# Two bottlenecks in series: why silylene insertion can slow down on heating

The insertion of silylene into silane, SiH₂ + SiH₄ → Si₂H₆, is treated here as a passage through two bottlenecks. The outer one lies where the reactants come together to form a complex. The inner one lies between that complex and disilane. The derivation gives the combined rate coefficient, its activation energy, and the condition under which that energy is negative.

## Premises and conventions

Write A for SiH₂, B for SiH₄, C for the complex and P for the product:

$$
\mathrm{A+B}\;\underset{k_{-a}}{\overset{k_a}{\rightleftharpoons}}\;\mathrm{C}\;\xrightarrow{\,k_r\,}\;\mathrm{P}.
$$

The premises are:

1. **Thermalised complex.** Collisions with the bath gas keep the internal energy of C in a Boltzmann distribution at the gas temperature $T$. Then $k_{-a}$ and $k_r$ are functions of $T$ alone.
2. **Stationary complex.** The number density $n_C$ satisfies $dn_C/dt=0$.
3. **No return from the product.** P does not turn back into C.
4. **Transition-state theory** holds at the inner bottleneck, without recrossing or tunnelling.

Number densities are $n_A,n_B,n_C$. The bimolecular coefficient $k$ is defined by the rate of product formation per volume, $v=k\,n_An_B$. The activation energy per molecule of any coefficient $k_j$ is defined by its local slope,

$$
E_j=k_BT^2\,\frac{d\ln k_j}{dT}=-\frac{d\ln k_j}{d\beta},\qquad \beta=\frac{1}{k_BT}.
$$

The two forms agree because $d\beta/dT=-1/(k_BT^2)$. The symbol $E$ without a subscript belongs to $k$, and $E_a$ belongs to $k_a$.

## Step 1: the stationary balance

The complex is formed at the rate $k_an_An_B$ and lost through two exits:

$$
\frac{dn_C}{dt}=k_an_An_B-(k_{-a}+k_r)n_C=0 .
$$

Hence

$$
n_C=\frac{k_a}{k_{-a}+k_r}\,n_An_B .
$$

Product forms at the rate $v=k_rn_C$. Comparison with $v=k\,n_An_B$ gives

$$
k=\frac{k_ak_r}{k_{-a}+k_r}.
$$

## Step 2: the two-bottleneck law

Take the reciprocal and split the fraction:

$$
\frac1k=\frac{k_{-a}+k_r}{k_ak_r}=\frac1{k_a}+\frac{k_{-a}}{k_ak_r}.
$$

Define the inner coefficient

$$
k_{in}=\frac{k_a}{k_{-a}}\,k_r .
$$

The result is

$$
\boxed{\;\frac1k=\frac1{k_a}+\frac1{k_{in}}\;}
$$

The reciprocals add like resistances in series. Since both terms are positive, $k$ is smaller than $k_a$ and smaller than $k_{in}$.

The inner coefficient has a direct meaning. At equilibrium between A + B and C, detailed balance gives $n_C/(n_An_B)=k_a/k_{-a}$. Thus $k_{in}n_An_B$ is the rate at which product would form if C were held in equilibrium with the reactants.

The ratios of the coefficients are also probabilities:

$$
\frac{k}{k_a}=\frac{k_r}{k_{-a}+k_r},\qquad
\frac{k}{k_{in}}=\frac{k_{-a}}{k_{-a}+k_r}.
$$

The first is the probability that a complex goes on to product. The second is the probability that it falls apart into the reactants. They add to 1. If $k_{in}\gg k_a$, nearly every complex reacts and the outer bottleneck controls the rate. If $k_{in}\ll k_a$, nearly every complex falls apart and the inner bottleneck controls it.

## Step 3: the activation energy is a weighted mean

Differentiate the two-bottleneck law with respect to $\beta$. For each coefficient,

$$
\frac{d}{d\beta}\frac1{k_j}=-\frac1{k_j}\frac{d\ln k_j}{d\beta}=\frac{E_j}{k_j}.
$$

Therefore

$$
\frac{E}{k}=\frac{E_a}{k_a}+\frac{E_{in}}{k_{in}},
$$

and multiplication by $k$ gives

$$
\boxed{\;E=\frac{k}{k_a}E_a+\frac{k}{k_{in}}E_{in}\;}
$$

The weights are the two probabilities of Step 2, so $E$ lies between $E_a$ and $E_{in}$. If $E_a$ and $E_{in}$ are unequal constants, the weights still depend on temperature, and so does $E$.

This energy describes $k$, and it describes the rate $v$ at fixed number densities. At fixed partial pressures $p_A$ and $p_B$ of ideal gases, $v=k\,p_Ap_B/(k_BT)^2$. The factor $T^{-2}$ then shifts the activation energy of $v$ to $E-2k_BT$.

## Step 4: the complex drops out of the inner coefficient

Let $D>0$ be the energy of separated A + B above C, and let $b$ be the energy of the inner transition state above C. Both are measured between lowest vibrational levels, so zero-point energies are included. Let $q_A,q_B,q_C$ be partition functions per volume, each counted from the lowest level of its own species. Let $q^\ddagger$ be that of the inner transition state without its reaction coordinate.

Statistical mechanics of ideal gases gives the equilibrium ratio, and transition-state theory gives the inner step:

$$
\frac{k_a}{k_{-a}}=\frac{q_C}{q_Aq_B}\,e^{D/k_BT},\qquad
k_r=\frac{k_BT}{h}\,\frac{q^\ddagger}{q_C}\,e^{-b/k_BT}.
$$

In the product $q_C$ cancels, and the energies combine into $\varepsilon=b-D$:

$$
k_{in}=\frac{k_BT}{h}\,\frac{q^\ddagger}{q_Aq_B}\,e^{-\varepsilon/k_BT}.
$$

Here $\varepsilon$ is the energy of the inner transition state relative to the separated reactants. The barrier is called submerged when $\varepsilon<0$, that is, when $b<D$. A complex then has to climb by $b$ to react, yet the top of that climb lies below the energy of the reactants. At fixed $\varepsilon$ and $q^\ddagger$, the depth of the well has no influence on $k_{in}$.

## Step 5: the activation energy of the inner coefficient

The temperature dependence of the partition functions follows from three counts.

**Translation and rotation.** Treat both classically. Each quadratic momentum term in the energy contributes a Gaussian integral proportional to $T^{1/2}$. A nonlinear molecule has three translational and three rotational terms, hence a factor $T^3$. The transition state supplies one such factor, and the two reactants supply two in the denominator. Their ratio varies as $T^{-3}$.

**The prefactor.** The frequency $k_BT/h$ contributes one power of $T$. Together with the ratio above this makes $T^{-2}$.

**Vibration.** SiH₂ has 3 vibrations and SiH₄ has 9. The transition state has 8 atoms and therefore $3\cdot8-6-1=17$ vibrations, where the last subtraction removes the reaction coordinate. The model assumes that 12 of them keep the frequencies of the reactants, so that their factors cancel. Five new vibrations remain. Taken as harmonic with quanta $u_i$, each contributes a geometric series:

$$
\sum_{n=0}^{\infty}e^{-nu_i/k_BT}=\frac{1}{1-e^{-u_i/k_BT}}.
$$

Electronic factors are taken as independent of temperature. With a reference temperature $T_0$ and a constant $B_{in}$ that collects all fixed factors,

$$
k_{in}=B_{in}\left(\frac{T}{T_0}\right)^{-2}
\left[\prod_{i=1}^{5}\frac{1}{1-e^{-u_i/k_BT}}\right]e^{-\varepsilon/k_BT}.
$$

Apply $-d\ln/d\beta$ factor by factor. The exponential gives $\varepsilon$. The power $T^{-2}\propto\beta^2$ gives $-2/\beta=-2k_BT$. Each vibration gives its mean thermal energy above the lowest level. The sum is

$$
E_{in}=\varepsilon-2k_BT+\sum_{i=1}^{5}\frac{u_i}{e^{u_i/k_BT}-1}.
$$

For $y>0$ the inequality $e^y>1+y$ gives $y/(e^y-1)<1$. With $y=u_i/k_BT$, each vibrational term is positive and smaller than $k_BT$. Therefore

$$
\varepsilon-2k_BT<E_{in}<\varepsilon+3k_BT .
$$

A barrier submerged by at least $3k_BT$, that is, $\varepsilon\le-3k_BT$, thus guarantees $E_{in}<0$. A barrier that is submerged by less may still have $E_{in}>0$, because the new vibrations take up thermal energy.

## Step 6: when the total activation energy is negative

Insert $k=k_ak_{in}/(k_a+k_{in})$ into the weighted mean:

$$
E=\frac{k_{in}E_a+k_aE_{in}}{k_a+k_{in}} .
$$

The denominator is positive, so the numerator decides the sign. For $E_a>0$,

$$
\boxed{\;E<0\quad\Longleftrightarrow\quad E_{in}<0\ \text{ and }\ \frac{k_{in}}{k_a}<\frac{-E_{in}}{E_a}\;}
$$

The first condition asks that $k_{in}$ itself fall on heating. The second asks that the inner bottleneck have enough weight.

The two conditions compete. Lower $\varepsilon$ at fixed temperature, with all other parameters fixed. Then $-E_{in}$ grows linearly with $-\varepsilon$, while $k_{in}/k_a$ grows exponentially. At sufficient depth the second condition fails, the outer bottleneck takes control, and $E$ approaches $E_a$. For $E_a>0$, a negative activation energy thus needs a $k_{in}$ that falls on heating and an inner bottleneck that still matters for the rate.

The physical reason is the branching of the complex. From the definition of $k_{in}$,

$$
\frac{k_{in}}{k_a}=\frac{k_r}{k_{-a}},\qquad
-\frac{d}{d\beta}\ln\frac{k_r}{k_{-a}}=E_{in}-E_a .
$$

If $E_{in}<E_a$, heating speeds up the falling apart of the complex more than its reaction. A smaller share of the complexes then reaches the product.

## Numerical illustration: a model of SiH₂ + SiH₄ from 300 to 700 K

All rate and energy parameters below are assumed, so the results belong to the model. For the outer bottleneck take the assumed power law

$$
k_a=A_a\left(\frac{T}{T_0}\right)^{1/6},\qquad E_a=\frac{k_BT}{6},
$$

where the second relation follows from the definition of the activation energy. The reference temperature is $T_0$ = 500 K. The other assumed parameters are:

- outer coefficient at $T_0$: $A_a$ = 3 × 10⁻¹⁰ cm³/s
- inner constant: $B_{in}$ = 7 × 10⁻¹⁴ cm³/s
- inner barrier below the reactants: $-\varepsilon$ = 300 meV
- quanta of the five new vibrations: 25, 50, 60, 75 and 100 meV

At 700 K, $3k_BT$ is 181 meV. This is less than $-\varepsilon$, so $E_{in}$ is negative over the whole temperature range. The formulas of Steps 2, 3 and 5 give:

| $T$ (K) | $k_a$ (cm³/s) | $k_{in}$ (cm³/s) | $k$ (cm³/s) | $k/k_{in}$ | $E$ (meV) |
|---|---|---|---|---|---|
| 300 | 2.76 × 10⁻¹⁰ | 4.82 × 10⁻⁸ | 2.74 × 10⁻¹⁰ | 0.00569 | 2.49 |
| 400 | 2.89 × 10⁻¹⁰ | 2.41 × 10⁻⁹ | 2.58 × 10⁻¹⁰ | 0.107 | −27.1 |
| 500 | 3.00 × 10⁻¹⁰ | 4.38 × 10⁻¹⁰ | 1.78 × 10⁻¹⁰ | 0.407 | −112 |
| 600 | 3.09 × 10⁻¹⁰ | 1.51 × 10⁻¹⁰ | 1.01 × 10⁻¹⁰ | 0.673 | −176 |
| 700 | 3.17 × 10⁻¹⁰ | 7.44 × 10⁻¹¹ | 6.03 × 10⁻¹¹ | 0.810 | −196 |

At 300 K the barrier is submerged, yet $E$ is positive: the inner bottleneck has too little weight. The sign changes at 325 K, where $k_{in}E_a=-k_aE_{in}$ and $k$ has a local maximum. The two bottlenecks become equal, $k_a=k_{in}$, at 530 K.

At 700 K the weighted mean is built from $E_a$ = 10.1 meV with weight 0.190 and $E_{in}$ = −244 meV with weight 0.810. Their sum is $E$ = −196 meV. Between 300 and 700 K the model's rate coefficient falls by a factor of 4.55, and at fixed number densities the insertion rate falls by the same factor.

Which bottleneck limits the insertion at each temperature? The plot shows $k_a$, $k_{in}$ and the combined $k$ against $T$, with $-\varepsilon$ = 300 meV and the other assumed parameters held at the values listed above. At the cold end $k$ follows the nearly flat $k_a$; on heating it bends downwards and approaches the falling $k_{in}$ beyond the crossing at 530 K.

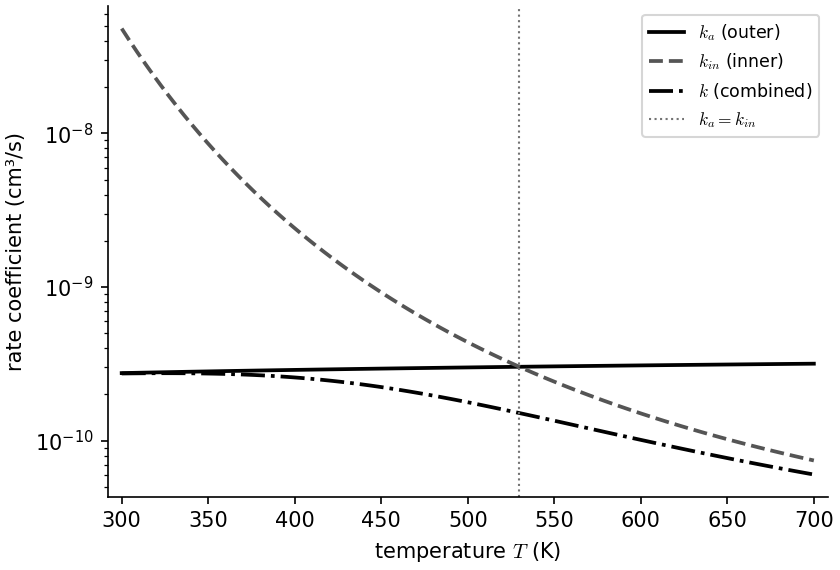

